A metal's electron barrier $\phi_n$ on a semiconductor lies between the Schottky-Mott value (no pinning) and the fully pinned one. The figure shows a model calculation with an empirical pinning rule for two metals with work functions 3.87 eV (near Hf) and 5.10 eV (near Au). Material 1 resembles InP. Only its optical dielectric constant $\varepsilon$ is varied, so points away from the diamonds represent hypothetical materials.

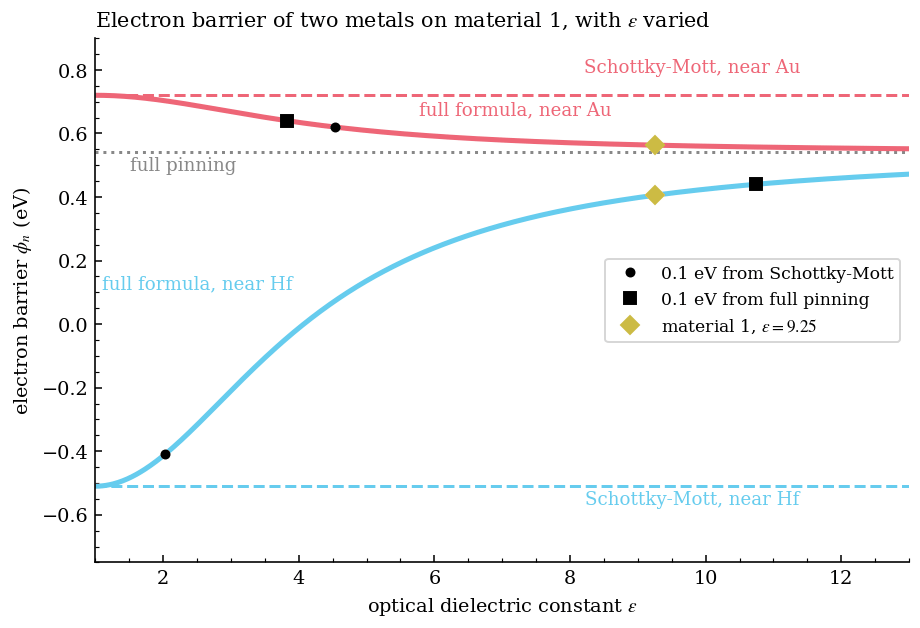

**Exercise**

Suppose a limit counts as "adequate" if it lies within 0.1 eV of the solid curve.

1. At $\varepsilon = 4$, which limits are adequate for each metal?
2. Estimate the pinning factor $S = d\phi_n/dW$ there, where $W$ is the metal's work function, using only the two solid curves and the work functions.
3. Along one solid curve the circle precedes the square; along the other the order is reversed. What decides the order, for a general tolerance $t$?

**Solution**

1. On the Au curve, $\varepsilon = 4$ lies right of the square (3.8) and left of the circle (4.5), so both limits are adequate. On the Hf curve it lies between the circle (2.0) and the square (10.8), so neither is.

2. The curves read about 0.64 eV and −0.01 eV. Since $\phi_n$ is linear in $W$ at fixed $\varepsilon$,

$$S \approx \frac{0.64-(-0.01)}{5.10-3.87} = \frac{0.65}{1.23} \approx 0.53.$$

Pinning is about half complete, yet the Au contact alone would pass either limit as adequate.

3. Let $\Delta$ be the distance between a metal's dashed line and the dotted line. The solid curve lies $S\Delta$ from full pinning and $(1-S)\Delta$ from Schottky-Mott. These errors add up to $\Delta$, so both can be below $t$ only if $\Delta < 2t$; then the square comes first. For $\Delta > 2t$ the circle does, and between the markers both limits fail.

Here $2t = 0.2$ eV, while $\Delta \approx 0.18$ eV for Au and 1.05 eV for Hf. The marker order therefore reflects the metal's distance from the neutrality level, not a difference in pinning strength: at any given $\varepsilon$, both metals share the same $S$.

Cost: the run behind this took under 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
